# Optomechanical damping from dynamical back-action

## Statement

A mechanical mode whose displacement shifts the resonance of a driven cavity acquires an extra damping, because the photon number, and with it the radiation force, follows the motion with a delay. The cavity may be an optical resonator or a microwave circuit.

Let the mechanical mode have angular frequency $\Omega$ and intrinsic energy damping rate $\Gamma_m$. Let the cavity have resonance frequency $\omega_c$ and photon (energy) decay rate $\kappa$, and let a drive at $\omega_L$ maintain a mean photon number $n_{\rm cav}$ in it. Define the detuning $\Delta=\omega_L-\omega_c$ and the coupling rate $g=g_0\sqrt{n_{\rm cav}}$, where $g_0$ is the cavity frequency shift per zero-point displacement. Under premises P1 to P5 below, the mechanical energy decays at the rate $\Gamma_{\rm eff}=\Gamma_m+\Gamma_{\rm opt}$, with

$$
\Gamma_{\rm opt}=g^2\kappa\left[\frac{1}{\kappa^2/4+(\Delta+\Omega)^2}-\frac{1}{\kappa^2/4+(\Delta-\Omega)^2}\right].\tag{1}
$$

The oscillation frequency moves to $\Omega+\delta\Omega$, with

$$
\delta\Omega=g^2\left[\frac{\Delta+\Omega}{\kappa^2/4+(\Delta+\Omega)^2}+\frac{\Delta-\Omega}{\kappa^2/4+(\Delta-\Omega)^2}\right].\tag{2}
$$

The added damping is positive for red detuning ($\Delta<0$), zero at $\Delta=0$ and negative for blue detuning ($\Delta>0$). At the two sideband detunings it takes the values

$$
\Gamma_{\rm opt}(\Delta=\mp\Omega)=\pm\frac{4g^2}{\kappa}\,\frac{1}{1+(\kappa/4\Omega)^2},\tag{3}
$$

which tend to $\pm4g^2/\kappa$ in the resolved-sideband limit $\kappa\ll\Omega$.

## Premises and conventions

All frequencies are angular, and a positive frequency $\omega$ goes with the time factor $e^{-i\omega t}$. The rates $\kappa$, $\Gamma_m$ and $\Gamma_{\rm opt}$ refer to energy; the corresponding amplitudes decay at half these rates.

**P1. Two modes with linear coupling.** One mechanical mode, with coordinate $x$, momentum $p$ and effective mass $m$, is coupled to one cavity mode with complex amplitude $a_{\rm lab}$, normalised so that $|a_{\rm lab}|^2$ is the photon number. The cavity frequency is $\omega_0-Gx$ with a constant $G$, and the direction of $x$ is chosen to make $G$ positive. The Hamiltonian is

$$
H=\hbar(\omega_0-Gx)\,|a_{\rm lab}|^2+\frac{p^2}{2m}+\frac12m\Omega^2x^2.\tag{4}
$$

The zero-point displacement and the single-photon coupling rate are defined by

$$
x_{\rm zpf}=\sqrt{\frac{\hbar}{2m\Omega}},\qquad g_0=Gx_{\rm zpf}.
$$

**P2. Losses without memory.** The cavity amplitude decays at the constant rate $\kappa/2$, which includes all loss channels and does not depend on $x$. The mechanical mode feels the friction force $-m\Gamma_m\dot x$.

**P3. Coherent drive.** The drive adds a term $\mathcal E e^{-i\omega_Lt}$, with constant $\mathcal E$, to the rate of change of $a_{\rm lab}$. Field and displacement are treated as classical amplitudes, without noise sources.

**P4. Small motion.** The excursion $\delta x$ from the static equilibrium obeys $G|\delta x|\ll\kappa$.

**P5. Weak coupling.** The rate $\Gamma_m+4g^2/\kappa$ is small compared with both $\kappa$ and $\Omega$. This implies $g\ll\kappa$. Equations (1) and (2) are the terms of first order in $g^2$.

No condition is placed on the ratio $\kappa/\Omega$ in deriving (1) to (3).

## Derivation

### Step 1. Equations of motion

Hamilton's equation for the field, $\dot a_{\rm lab}=-(i/\hbar)\,\partial H/\partial a_{\rm lab}^*$, gives $\dot a_{\rm lab}=-i(\omega_0-Gx)a_{\rm lab}$. Add the loss of P2 and the drive of P3, and pass to the frame of the drive by writing $a_{\rm lab}=a\,e^{-i\omega_Lt}$. The explicit time dependence drops out:

$$
\dot a=\left[i(\omega_L-\omega_0+Gx)-\frac{\kappa}{2}\right]a+\mathcal E.\tag{5}
$$

The force on the mechanical mode is $-\partial H/\partial x=-m\Omega^2x+\hbar G|a|^2$, whose second term is the radiation force. With the friction of P2,

$$
m\left(\ddot x+\Gamma_m\dot x+\Omega^2x\right)=\hbar G|a|^2.\tag{6}
$$

The displacement changes the field through (5), and the field acts back on the displacement through (6).

### Step 2. Steady state

Setting the time derivatives to zero gives constant values $\bar a$ and $\bar x$ that satisfy

$$
\bar a=\frac{\mathcal E}{\kappa/2-i\Delta},\qquad n_{\rm cav}=|\bar a|^2=\frac{|\mathcal E|^2}{\kappa^2/4+\Delta^2},\qquad \bar x=\frac{\hbar Gn_{\rm cav}}{m\Omega^2}.\tag{7}
$$

Here $\Delta=\omega_L-\omega_c$ with $\omega_c=\omega_0-G\bar x$. The detuning is thus measured from the cavity resonance as displaced by the static radiation force. Each pair $(\Delta,n_{\rm cav})$ fixes $\bar x$, $\omega_L$ and $|\mathcal E|$, so this pair can serve as the control parameters. The phase of $\mathcal E$ is free, and it is chosen to make $\bar a=\sqrt{n_{\rm cav}}$ real and positive.

### Step 3. Linearisation

Put $a=\bar a+\delta a$ and $x=\bar x+\delta x$ in (5) and (6), and subtract the steady state. Dropping the products $iG\,\delta x\,\delta a$ and $\hbar G|\delta a|^2$ leaves

$$
\delta\dot a=\left(i\Delta-\frac{\kappa}{2}\right)\delta a+iG\bar a\,\delta x,\tag{8}
$$

$$
m\left(\delta\ddot x+\Gamma_m\delta\dot x+\Omega^2\delta x\right)=\delta F,\qquad \delta F=\hbar G\bar a\,(\delta a+\delta a^*).\tag{9}
$$

After the free transient of the cavity has decayed, the solution of (8) is

$$
\delta a(t)=iG\bar a\int_0^\infty e^{(i\Delta-\kappa/2)\tau}\,\delta x(t-\tau)\,d\tau.\tag{10}
$$

The field therefore depends on the displacement over a past interval of order $2/\kappa$, which is the delay referred to in the statement. Taking moduli in (10) gives $|\delta a|/\bar a\le2G\max|\delta x|/\kappa$. The two dropped products carry one more factor $\delta a/\bar a$ than the coupling terms that were kept, so P4 justifies dropping them.

### Step 4. Response of the field

Equations (8) and (9) are linear with constant coefficients, so their normal modes are exponentials. Since $\delta x$ is real and (9) contains both $\delta a$ and $\delta a^*$, take

$$
\delta x=\frac X2\left(e^{-i\omega t}+e^{i\omega^*t}\right),\qquad \delta a=A\,e^{-i\omega t}+B^*e^{i\omega^*t},\tag{11}
$$

with a real amplitude $X$ and a complex frequency $\omega$ whose real part is positive. Insert (11) in (8) and compare the coefficients of the two exponentials:

$$
\left[\frac\kappa2-i(\Delta+\omega)\right]A=\frac{iG\bar aX}{2},\qquad \left[\frac\kappa2-i(\Delta-\omega^*)\right]B^*=\frac{iG\bar aX}{2}.
$$

The first bracket equals $-i(\Delta+\omega+i\kappa/2)$, and the second equals $-i(\Delta-\omega^*+i\kappa/2)$. Dividing by the brackets and conjugating the second equation gives

$$
A=-\frac{G\bar aX/2}{\Delta+\omega+i\kappa/2},\qquad B=-\frac{G\bar aX/2}{\Delta-\omega-i\kappa/2}.\tag{12}
$$

### Step 5. The back-action force

By (9) and (11), $\delta F=2\hbar G\bar a\,\mathrm{Re}\left[(A+B)e^{-i\omega t}\right]$. The definitions in P1 give $\hbar G^2n_{\rm cav}=2m\Omega g^2$. With (12) the force becomes

$$
\delta F=-2m\Omega X\,\mathrm{Re}\left[\Sigma(\omega)e^{-i\omega t}\right],\qquad
\Sigma(\omega)=g^2\left[\frac{1}{\Delta+\omega+i\kappa/2}+\frac{1}{\Delta-\omega-i\kappa/2}\right].\tag{13}
$$

The function $\Sigma$ has the dimension of a frequency. Substituting (13) in (9) and comparing the coefficients of $e^{-i\omega t}$ gives the characteristic equation

$$
\Omega^2-\omega^2-i\Gamma_m\omega+2\Omega\,\Sigma(\omega)=0.\tag{14}
$$

The two fractions in $\Sigma$ add to $2\Delta/[\Delta^2-(\omega+i\kappa/2)^2]$. Clearing this denominator turns (14) into the quartic

$$
\left(\Omega^2-\omega^2-i\Gamma_m\omega\right)\left[\Delta^2-\left(\omega+\frac{i\kappa}{2}\right)^2\right]+4\Omega\Delta g^2=0.
$$

For $g=0$ and $\Gamma_m=0$ its roots are the mechanical pair $\pm\Omega$ and the cavity pair $\pm\Delta-i\kappa/2$.

### Step 6. The mechanical root at weak coupling

Because $\kappa>0$, neither cavity root coincides with $\Omega$, so $\Omega$ is a simple root. By the implicit function theorem it continues to a root that is analytic in $g^2$ and $\Gamma_m$ near zero. Write this root as $\omega=\Omega+z$. Equation (14), divided by $2\Omega$, becomes

$$
z=-\frac{i\Gamma_m}{2}+\Sigma(\Omega+z)-\frac{z\,(z+i\Gamma_m)}{2\Omega}.\tag{15}
$$

The offset $z$ is of first order in $g^2$ and $\Gamma_m$. The last term of (15) and the difference $\Sigma(\Omega+z)-\Sigma(\Omega)$ are then of second order, and to first order

$$
z=-\frac{i\Gamma_m}{2}+\Sigma(\Omega).\tag{16}
$$

The conditions for this truncation follow from a bound on $z$. At $\omega=\Omega$ each denominator in (13) has a modulus of at least $\kappa/2$. Hence $|\Sigma(\Omega)|\le4g^2/\kappa$, and (16) gives $|z|\le\Gamma_m/2+4g^2/\kappa$. Replacing $\Omega+z$ by $\Omega$ changes each fraction in $\Sigma$ by a relative amount of at most $|z|/(\kappa/2-|z|)$. The last term of (15), relative to $z$, has the size $|z+i\Gamma_m|/2\Omega$. Both ratios are small under P5.

By (11) the amplitude of the motion varies as $e^{t\,\mathrm{Im}\,z}$. The energy averaged over a cycle is proportional to the squared amplitude, so it decays at the rate $\Gamma_{\rm eff}=-2\,\mathrm{Im}\,z$, while the oscillation frequency is $\Omega+\mathrm{Re}\,z$. Equation (16) then identifies

$$
\Gamma_{\rm opt}=-2\,\mathrm{Im}\,\Sigma(\Omega),\qquad \delta\Omega=\mathrm{Re}\,\Sigma(\Omega).
$$

The real and imaginary parts follow from

$$
\frac{1}{\Delta\pm\Omega\pm i\kappa/2}=\frac{\Delta\pm\Omega\mp i\kappa/2}{\kappa^2/4+(\Delta\pm\Omega)^2}.
$$

The imaginary parts of the two fractions have opposite signs, and their sum multiplied by $-2g^2$ is (1). The sum of the real parts multiplied by $g^2$ is (2).

### Step 7. Sign and sideband values

Bring (1) to a common denominator and use $(\Delta-\Omega)^2-(\Delta+\Omega)^2=-4\Delta\Omega$:

$$
\Gamma_{\rm opt}=-\frac{4g^2\kappa\,\Omega\,\Delta}{\left[\kappa^2/4+(\Delta+\Omega)^2\right]\left[\kappa^2/4+(\Delta-\Omega)^2\right]}.\tag{17}
$$

The denominator is positive and even in $\Delta$. At fixed $n_{\rm cav}$ the added damping is therefore odd in $\Delta$, with the sign of $-\Delta$. At $\Delta=\mp\Omega$ the denominator equals $(\kappa^2/4)(\kappa^2/4+4\Omega^2)=\kappa^2\Omega^2[1+(\kappa/4\Omega)^2]$, which gives (3). This completes the proof of the statement.

The sign and sideband values found in Step 7 are seen in a plot of (17) against the detuning, in units of $4g^2/\kappa$ and at fixed $n_{\rm cav}$, for $\kappa=\Omega$, $2\Omega$ and $4\Omega$. Each curve is odd in $\Delta$ and positive for red detuning, and for $\kappa=\Omega$ the extrema already lie close to $\Delta=\mp\Omega$ and to the resolved-sideband values $\pm4g^2/\kappa$. As $\kappa$ grows the extrema broaden and move outwards, and at $\kappa=4\Omega$ the damping on the sidebands is half of $\pm4g^2/\kappa$, as (3) requires.

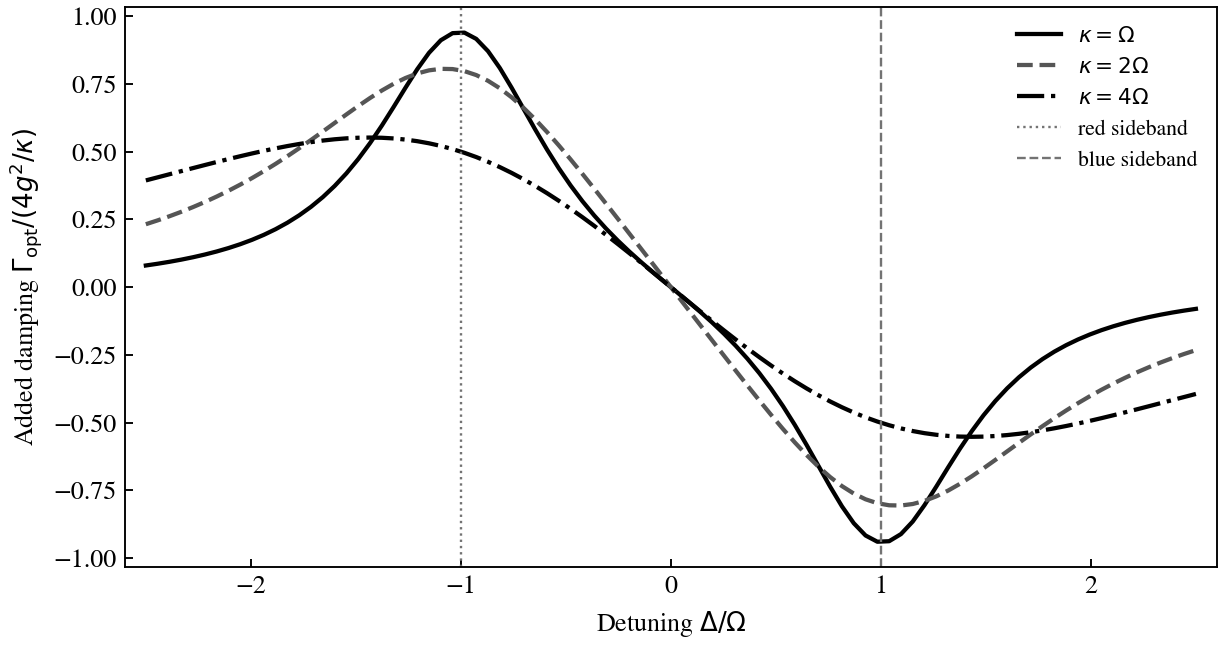

## Consequences

### Energy balance

Let the mode be held in the steady oscillation $\delta x=X\cos\Omega t$, with energy $E_m=m\Omega^2X^2/2$. Equation (13) at $\omega=\Omega$ splits the force into a part in phase with the displacement and a part in phase with the velocity:

$$
\delta F=-2m\Omega\,\delta\Omega\;\delta x-m\Gamma_{\rm opt}\,\delta\dot x.\tag{18}
$$

The first part does no work over a period. Since $\langle\delta\dot x^2\rangle=\Omega^2X^2/2$, the second delivers the mean power $\langle\delta F\,\delta\dot x\rangle=-\Gamma_{\rm opt}E_m$.

In the laboratory frame the terms $A$ and $B^*$ of (11) oscillate at $\omega_L+\Omega$ and $\omega_L-\Omega$. Photons leave the cavity in these upper and lower sidebands at the rates $\kappa|A|^2$ and $\kappa|B|^2$. With the number of mechanical quanta $N=E_m/\hbar\Omega=X^2/4x_{\rm zpf}^2$, equation (12) gives

$$
\kappa|A|^2=\frac{g^2\kappa\,N}{\kappa^2/4+(\Delta+\Omega)^2},\qquad \kappa|B|^2=\frac{g^2\kappa\,N}{\kappa^2/4+(\Delta-\Omega)^2}.
$$

Comparison with (1) shows that

$$
\Gamma_{\rm opt}E_m=\hbar\Omega\left(\kappa|A|^2-\kappa|B|^2\right).\tag{19}
$$

The mechanical mode thus loses $\hbar\Omega$ for each photon that leaves in the upper sideband and gains $\hbar\Omega$ for each that leaves in the lower one. A red-detuned drive puts the upper sideband closer to the cavity resonance, so the loss prevails.

### Instability for blue detuning

Small oscillations grow when $\Gamma_m+\Gamma_{\rm opt}<0$. At $\Delta=+\Omega$, equation (3) with $g^2=g_0^2n_{\rm cav}$ shows that this happens when $n_{\rm cav}$ exceeds

$$
n_{\rm th}=\frac{\kappa\Gamma_m}{4g_0^2}\left[1+\left(\frac{\kappa}{4\Omega}\right)^2\right].\tag{20}
$$

### Leading correction for resolved sidebands

Set $\Delta=-\Omega$ in (15) and let $\Omega\to\infty$ at fixed $g$, $\kappa$ and $\Gamma_m$. The second fraction of $\Sigma$ and the last term of (15) vanish, leaving $(z+i\Gamma_m/2)(z+i\kappa/2)=g^2$. With $z=-i\Gamma_{\rm eff}/2$ this reads $(\Gamma_{\rm eff}-\Gamma_m)(\kappa-\Gamma_{\rm eff})=4g^2$. For $4g<\kappa-\Gamma_m$ the root that starts from $\Gamma_m$ is real and equals

$$
\Gamma_{\rm eff}=\frac{\kappa+\Gamma_m}{2}-\sqrt{\frac{(\kappa-\Gamma_m)^2}{4}-4g^2}.
$$

Expansion to second order in $g^2$ and $\Gamma_m$ gives

$$
\Gamma_{\rm eff}-\Gamma_m=\frac{4g^2}{\kappa}\left(1+\lambda+\dots\right),\qquad \lambda=\frac{\Gamma_m+4g^2/\kappa}{\kappa}.\tag{21}
$$

In this limit the leading relative correction to (1) is the parameter $\lambda$ that P5 requires to be small.

## Numerical illustration: an aluminium drum in a microwave circuit

The model system is a circular aluminium membrane that forms one plate of the capacitor in an LC circuit. Its geometry, strain, mass and losses are assumed parameters, so the results belong to the model.

**Mechanical mode.** Assume a radius $R$ = 7.5 µm, a thickness $h_f$ = 100 nm, a mass per area $\mu$ = 3 × 10⁻⁴ kg/m² and an equal biaxial tensile strain $\epsilon$ = 0.001. The film is taken to have a cube axis along its normal, and the membrane model has no bending stiffness. It adopts the room-temperature elastic constants of aluminium, $C_{11}$ = 106.75 GPa and $C_{12}$ = 60.41 GPa (compiled values, Blaschke).

The faces are free of stress, so the normal strain $\epsilon_\perp$ obeys $C_{11}\epsilon_\perp+2C_{12}\epsilon=0$. The in-plane stress $(C_{11}+C_{12})\epsilon+C_{12}\epsilon_\perp$ is then

$$
\sigma=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\epsilon,
$$

which equals 98.8 MPa. The deflection $w$ obeys $\mu\ddot w=\sigma h_f\nabla^2w$ and vanishes at the rim. The lowest mode is $w=x\,J_0(jr/R)$, where $J_n$ denotes a Bessel function, $j$ = 2.405 is the first zero of $J_0$, and $x$ is the displacement of the centre towards the fixed plate. The wave equation and the kinetic energy give

$$
\Omega=\frac jR\sqrt{\frac{\sigma h_f}{\mu}},\qquad m=2\pi\mu\int_0^RJ_0^2(jr/R)\,r\,dr=\pi R^2\mu J_1^2(j).
$$

Thus $\Omega/2\pi$ = 9.26 MHz, $m$ = 1.43 × 10⁻¹⁴ kg and $x_{\rm zpf}$ = 7.96 × 10⁻¹⁵ m.

**Coupling.** Assume a circuit resonance $\omega_0/2\pi$ = 7.5 GHz and a fixed plate that faces the whole drum across a vacuum gap $d$ = 50 nm. The drum is assumed to supply a fraction $\eta$ = 0.5 of the total capacitance $C$, each area element acting as a parallel-plate capacitor with gap $d-w$. The area average of $w$ is $2xJ_1(j)/j$, so to first order $\delta C/C=2\eta J_1(j)\,x/(jd)$. At fixed inductance the resonance frequency is proportional to $C^{-1/2}$, and therefore

$$
G=\frac{\eta\,\omega_0\,J_1(j)}{j\,d}.
$$

This gives $G/2\pi$ = 16.2 MHz/nm and $g_0/2\pi$ = 129 Hz.

**Operating point.** Assume $\kappa/2\pi$ = 200 kHz and $\Gamma_m/2\pi$ = 30 Hz, and set the drive to maintain $n_{\rm cav}$ = 5000 photons at each detuning. Then $g/2\pi$ = 9.12 kHz. The sidebands are resolved, with $\kappa/\Omega$ = 0.0216. Since $\kappa<\Omega$ and $\lambda$ = 0.00846, P5 is satisfied. P4 requires amplitudes small compared with $\kappa/G$ = 12.4 pm. Equations (1) and (2) give:

| Detuning $\Delta$ | $\Gamma_{\rm opt}/2\pi$ (kHz) | $\delta\Omega/2\pi$ (Hz) |
|---|---|---|
| $-\Omega-\kappa/2$ | 0.831 | −420 |
| $-\Omega$ | 1.66 | −4.49 |
| $-\Omega+\kappa/2$ | 0.831 | 411 |
| $0$ | 0 | 0 |
| $+\Omega$ | −1.66 | 4.49 |

The damping falls to about half its red-sideband value when the drive is moved by $\kappa/2$ to either side. On the blue sideband the threshold (20) is $n_{\rm th}$ = 90.2 photons. The chosen photon number exceeds it, so small oscillations grow there.

On the red sideband, solving (15) numerically gives $(\Gamma_{\rm eff}-\Gamma_m)/2\pi$ = 1.677 kHz, against 1.663 kHz from (1). The excess of 0.86 % is close to the 0.85 % predicted by (21). According to (1), the drive adds 55.4 times the intrinsic damping and shortens the energy decay time of the model drum from 5.31 ms to 0.0940 ms.